# Overdispersion of window counts from the defect pair correlation

**The line under comment.** A stationary defect pattern has density $D$ and pair correlation $g$. The count $N$ in a fixed window $W$ of area $A$ has mean $\mu=DA$ and

$$\frac{\operatorname{Var}N}{\mu}=1+\frac{D}{A}\,J,\qquad \frac1\alpha=\frac{J}{A^2},\qquad J=\iint_{W\times W}\bigl[g(x-y)-1\bigr]\,dx\,dy .$$

Here $\alpha$ is the clustering parameter of the negative binomial distribution with the same mean and variance, and it exists when $J>0$. The comments below prove the line and then evaluate it.

## Comments on the premises

**At "defect pattern".** Each resist bridge is represented by one point, its centroid, and belongs to the window that contains this point. No two centroids coincide. The pattern is then a random set of distinct points $x_1,x_2,\dots$ in the plane, and a bridge that crosses a window border is counted once.

**At "stationary".** The joint statistics do not change when the pattern is translated. The expected number of points in a region is therefore proportional to its area, and $D>0$ is the constant of proportionality. In the form used below, for every non-negative function $f$,

$$E\sum_i f(x_i)=D\int f(x)\,dx. \tag{1}$$

**At "pair correlation".** The function $g$ is defined through ordered pairs of *different* points:

$$E\sum_{i\neq j} f(x_i,x_j)=D^2\iint f(x,y)\,g(x-y)\,dx\,dy. \tag{2}$$

It is a premise that such a density exists. Stationarity makes it a function of the displacement $x-y$; isotropy is not needed. For a Poisson pattern, disjoint regions have independent counts, the pair density is $D\cdot D$, and $g=1$.

**At "fixed window".** $W$ is chosen without reference to the defects, has finite area $A>0$, and satisfies $\iint_{W\times W}g\,dx\,dy<\infty$. A window centred on a found defect violates the first condition, because (1) and (2) are averages over the pattern with $W$ held fixed.

## Comments on the variance

**Where the "1" comes from.** Let $1_W(x)$ be 1 inside the window and 0 outside. Then $N=\sum_i 1_W(x_i)$, and (1) gives $\mu=DA$. Squaring the sum produces two kinds of terms:

$$N^2=\sum_i 1_W(x_i)^2+\sum_{i\ne j}1_W(x_i)1_W(x_j).$$

Since $1_W^2=1_W$, the first sum is $N$. The second is therefore $N(N-1)$, the number of ordered pairs of different defects in the window. With $f(x,y)=1_W(x)1_W(y)$ in (2),

$$E[N(N-1)]=D^2\iint_{W\times W}g(x-y)\,dx\,dy. \tag{3}$$

This is finite by premise, so the variance exists.

**Where the "$g-1$" comes from.** The variance is $E[N(N-1)]+\mu-\mu^2$. The squared mean can be written over the same domain as (3):

$$\mu^2=D^2A^2=D^2\iint_{W\times W}1\,dx\,dy.$$

Subtracting under one integral sign gives

$$\operatorname{Var}N=\mu+D^2J. \tag{4}$$

Division by $\mu=DA$ yields $1+(D/A)J$, the first half of the line.

**A trap in the definition.** The single term $\mu$ in (4) is the contribution of each defect paired with itself. Some density correlation functions include this self-pairing as a delta function at zero displacement. Inserting such a function for $g$ would count $\mu$ twice. Definition (2) excludes it through $i\neq j$.

## Comments on the clustering parameter

**Why the negative binomial has variance $\mu+\mu^2/\alpha$.** Let $N$ be Poisson with a random mean $\Lambda$, where $\Lambda$ has a gamma distribution of shape $\alpha$ and mean $\mu$:

$$p(\Lambda)=\frac{(\alpha/\mu)^\alpha}{\Gamma(\alpha)}\,\Lambda^{\alpha-1}e^{-\alpha\Lambda/\mu}.$$

The resulting count distribution is the negative binomial. A Poisson count of mean $\Lambda$ has $E[N(N-1)\mid\Lambda]=\Lambda^2$, and the gamma integral gives

$$E[\Lambda^2]=\frac{\mu^2}{\alpha^2}\,\frac{\Gamma(\alpha+2)}{\Gamma(\alpha)}=\mu^2\Bigl(1+\frac1\alpha\Bigr).$$

Hence $\operatorname{Var}N=\mu^2(1+1/\alpha)+\mu-\mu^2=\mu+\mu^2/\alpha$.

**The match.** Equating this variance with (4) gives $\mu^2/\alpha=D^2J$. With $\mu^2=D^2A^2$ the density cancels:

$$\frac1\alpha=\frac{J}{A^2}. \tag{5}$$

So $1/\alpha$ is the average of $g-1$ over two points placed independently and uniformly in the window. Since $\alpha$ must be positive and finite, the match requires $J>0$. If $J=0$, the variance equals the mean, which is the limit $\alpha\to\infty$. If $J<0$, no negative binomial has the required variance.

**What the match does not say.** Equal means and variances do not make two distributions equal. Take $N=X+X$ with $X$ Poisson of mean $\mu/2$. Its mean is $\mu$, its variance is $4\cdot\mu/2=2\mu$, and its probability of zero is $e^{-\mu/2}$. The matched negative binomial has $\alpha=\mu$. Its probability of zero is

$$E[e^{-\Lambda}]=\Bigl(1+\frac\mu\alpha\Bigr)^{-\alpha}=2^{-\mu}.$$

Because $\ln2>1/2$, this is smaller than $e^{-\mu/2}$ for every $\mu>0$. A yield computed from the matched $\alpha$ therefore needs the further premise that the counts are negative binomial.

**What the cancelled density means.** Suppose an inspection records each bridge independently with probability $p>0$. The recorded density is $pD$. An ordered pair survives with probability $p^2$, so the recorded pair density is $p^2D^2g=(pD)^2g$. The pair correlation is unchanged, and so is $\alpha$. The excess of variance/mean over 1 is multiplied by $p$. A lower capture rate thus moves the ratio toward 1 while the clustering parameter stays where it was.

## Comments on the double integral

**Reducing it to one displacement.** Put $r=x-y$. For fixed $r$, the admissible $y$ are those with $y\in W$ and $y+r\in W$. Their area is $\gamma(r)$, the overlap of $W$ with a copy of itself shifted by $r$. Since $|g-1|\le g+1$ is integrable over $W\times W$, Fubini's theorem permits the reordering:

$$J=\int\gamma(r)\,[g(r)-1]\,dr. \tag{6}$$

For a square of side $L$ with edges along the axes, $\gamma(r)=(L-|r_x|)(L-|r_y|)$ when both factors are positive, and zero otherwise.

**Why $\alpha$ belongs to a window size.** Let $g-1$ be absolutely integrable over the plane, with integral $K$. For a growing square, $\gamma(r)/A$ tends to 1 at each fixed $r$ and never exceeds 1. Dominated convergence in (6) gives $J/A\to K$, so

$$\frac{\operatorname{Var}N}{\mu}\to1+DK,\qquad \frac A\alpha\to K .$$

When $K>0$, the ratio settles while $\alpha$ grows in proportion to the area. In the opposite limit of a window shrinking to a point, with $g$ continuous at zero, the average in (5) tends to $g(0)-1$. An $\alpha$ fitted at one window size cannot be carried unchanged to another unless the average of $g-1$ is the same in both.

## Comments on measured variances

**The variance across windows of one map.** Take $M\ge2$ disjoint windows that are translates of $W$, with counts $N_1,\dots,N_M$. Their sample variance can be written

$$S^2=\frac{1}{2M(M-1)}\sum_{i\neq j}(N_i-N_j)^2.$$

All counts have the same mean and the same variance $V$, so $E(N_i-N_j)^2=2(V-C_{ij})$, where $C_{ij}$ is the covariance. Disjoint windows share no defect, hence there is no self-pair term, and (2) gives

$$C_{ij}=D^2\int_{W_i}\!\int_{W_j}[g(x-y)-1]\,dy\,dx .$$

Therefore

$$E[S^2]=V-\frac{1}{M(M-1)}\sum_{i\ne j}C_{ij}. \tag{7}$$

If $g\ge1$, the expected sample variance is at most $V$. The variance in (4) is that of one fixed window over repeated realisations of the pattern, and (7) states the difference.

**A defect level that changes from map to map.** Let a map have density $UD$, where $U$ has mean 1 and variance $v$, and let the pair correlation at given $U$ be the same function $g_0$ for every $U$. The pair density averaged over maps is $E[U^2]D^2g_0=(1+v)D^2g_0$. Thus $g=(1+v)g_0$, and

$$g-1=(1+v)(g_0-1)+v .$$

Averaging over the window as in (5) gives $1/\alpha=(1+v)/\alpha_0+v$, where $1/\alpha_0$ denotes the window average of $g_0-1$. The term $v$ does not depend on window size. It adds $v\mu^2$ to $V$ and the same $v\mu^2$ to every $C_{ij}$, so it cancels in (7). Windows within single maps do not reveal it.

## Comments on a clustered model

**A pattern with a known $g$.** A freely chosen function $g$ need not belong to any point pattern, so the model is built from points. Invisible cluster centres form a Poisson pattern of density $\kappa$. Each centre independently produces a Poisson number of bridges with mean $m$. Each bridge is displaced from its centre independently, with a Gaussian density $\varphi$ of variance $\sigma^2$ along each axis. The bridge density is $D=\kappa m$.

Ordered pairs from different centres have density $\kappa^2m^2=D^2$. Pairs from the same centre use $E[n(n-1)]=m^2$ for the Poisson cluster size $n$, and their density is

$$\kappa m^2\int\varphi(x-z)\varphi(y-z)\,dz=\kappa m^2\,\frac{e^{-|x-y|^2/(4\sigma^2)}}{4\pi\sigma^2},$$

because the difference of two independent displacements has variance $2\sigma^2$ per axis. Define the correlation length by $\xi^2=2\sigma^2$. Dividing the total pair density by $D^2$ gives

$$g(r)=1+b\,e^{-|r|^2/(2\xi^2)},\qquad b=\frac{1}{2\pi\kappa\xi^2}. \tag{8}$$

With this convention the excess $g-1$ falls by the factor $e^{-1/2}$ at $|r|=\xi$. The cluster size $m$ is absent from $b$: changing $m$ leaves $\alpha$ alone, while changing $\kappa$ alters it.

**The integral over a square.** The Gaussian and the overlap area both factor into $x$ and $y$ parts. With $s=L/\xi$ and $u=|r_x|/L$, each axis contributes $L^2F(s)$, where

$$F(s)=2\int_0^1(1-u)\,e^{-s^2u^2/2}\,du .$$

The two parts of the integrand give

$$2\int_0^1e^{-s^2u^2/2}du=\frac{\sqrt{2\pi}}{s}\operatorname{erf}\frac{s}{\sqrt2},\qquad 2\int_0^1u\,e^{-s^2u^2/2}du=\frac{2}{s^2}\bigl(1-e^{-s^2/2}\bigr).$$

Hence $J=bL^4F(s)^2$, and with $A=L^2$,

$$\frac1\alpha=b\,F(s)^2,\qquad F(s)=\frac{\sqrt{2\pi}}{s}\operatorname{erf}\frac{s}{\sqrt2}-\frac{2}{s^2}\bigl(1-e^{-s^2/2}\bigr). \tag{9}$$

Since $sF(s)\to\sqrt{2\pi}$ for large $s$, $A/\alpha\to2\pi b\xi^2=1/\kappa$. This agrees with $K$ computed from (8).

**A second route to the variance.** Let $p(z)$ be the probability that a bridge from a centre at $z$ lands in $W$. The number landing there from this centre is Poisson with mean $mp(z)$. Campbell's theorem for independently marked Poisson points gives

$$\operatorname{Var}N=\kappa\int\bigl[mp(z)+m^2p(z)^2\bigr]dz=\mu+\kappa m^2\int p(z)^2\,dz. \tag{10}$$

The first term uses $\int p\,dz=A$. This route never introduces $g$, so its agreement with (4) tests both the factor $D^2$ and the integral.

## Numerical illustration: EUV resist bridge maps

The correlation length is $\xi=$ 50 nm in the convention of (8), and the windows are squares of side $L=$ 1000 nm. The map is represented by the cluster model with an assumed centre density $\kappa=$ 8 × 10⁷ cm⁻² and an assumed mean of $m=$ 1.5 bridges per centre. The results below are those of this model.

1. The bridge density is $D=\kappa m=$ 1.20 × 10⁸ cm⁻², so the mean count per window is $\mu=DL^2=$ 1.20.
2. The amplitude in (8) is $b=$ 79.6. The size ratio is $s=L/\xi=$ 20, and (9) gives $F(s)=$ 0.1203.
3. The clustering parameter follows from $1/\alpha=bF(s)^2=$ 1.152, hence $\alpha=$ 0.868.
4. The variance/mean ratio is $1+\mu/\alpha=$ 2.383, and the variance is 2.859.

Integrating (10) numerically for the same parameters gives the variance 2.859, in agreement with step 4. Replacing $J$ by its large-window form $AK$ would give $1/\alpha=1/(\kappa A)=$ 1.250. This exceeds the value in step 3 by 8.5 percent, the effect of bridge pairs separated by the window border.

The clustering parameter $\alpha$ levels off at $1/b=$ 0.0126 in small windows and rises towards the large-window form $\kappa L^2$ in large ones, staying above both limiting forms. It is plotted against the window side $L$ from (9), with $\xi=$ 50 nm and $\kappa=$ 8 × 10⁷ cm⁻² held fixed.

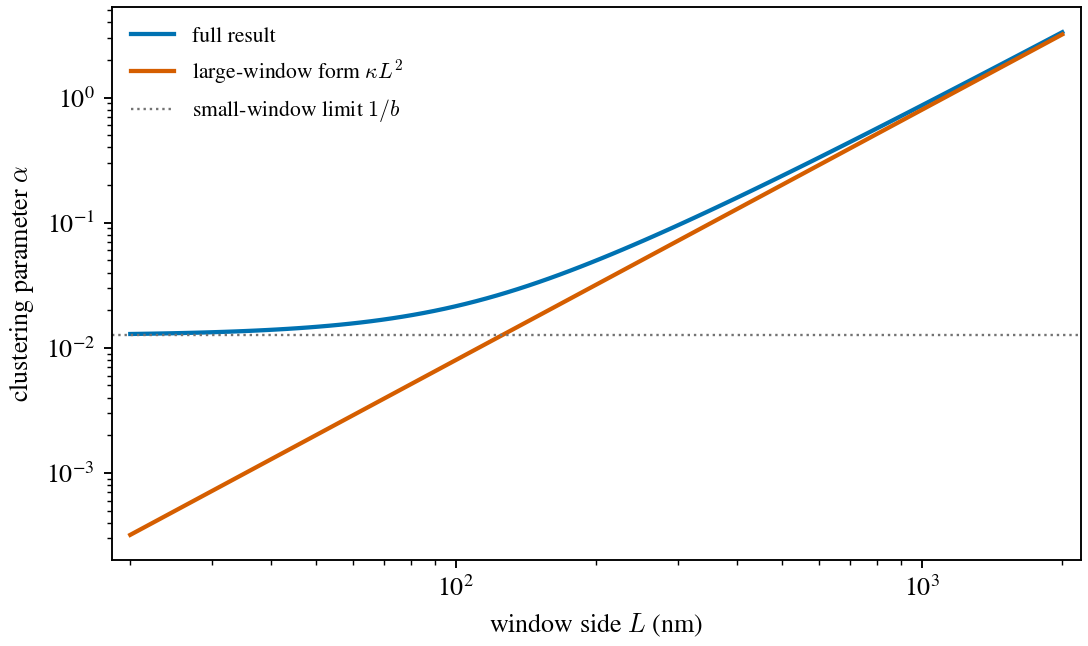

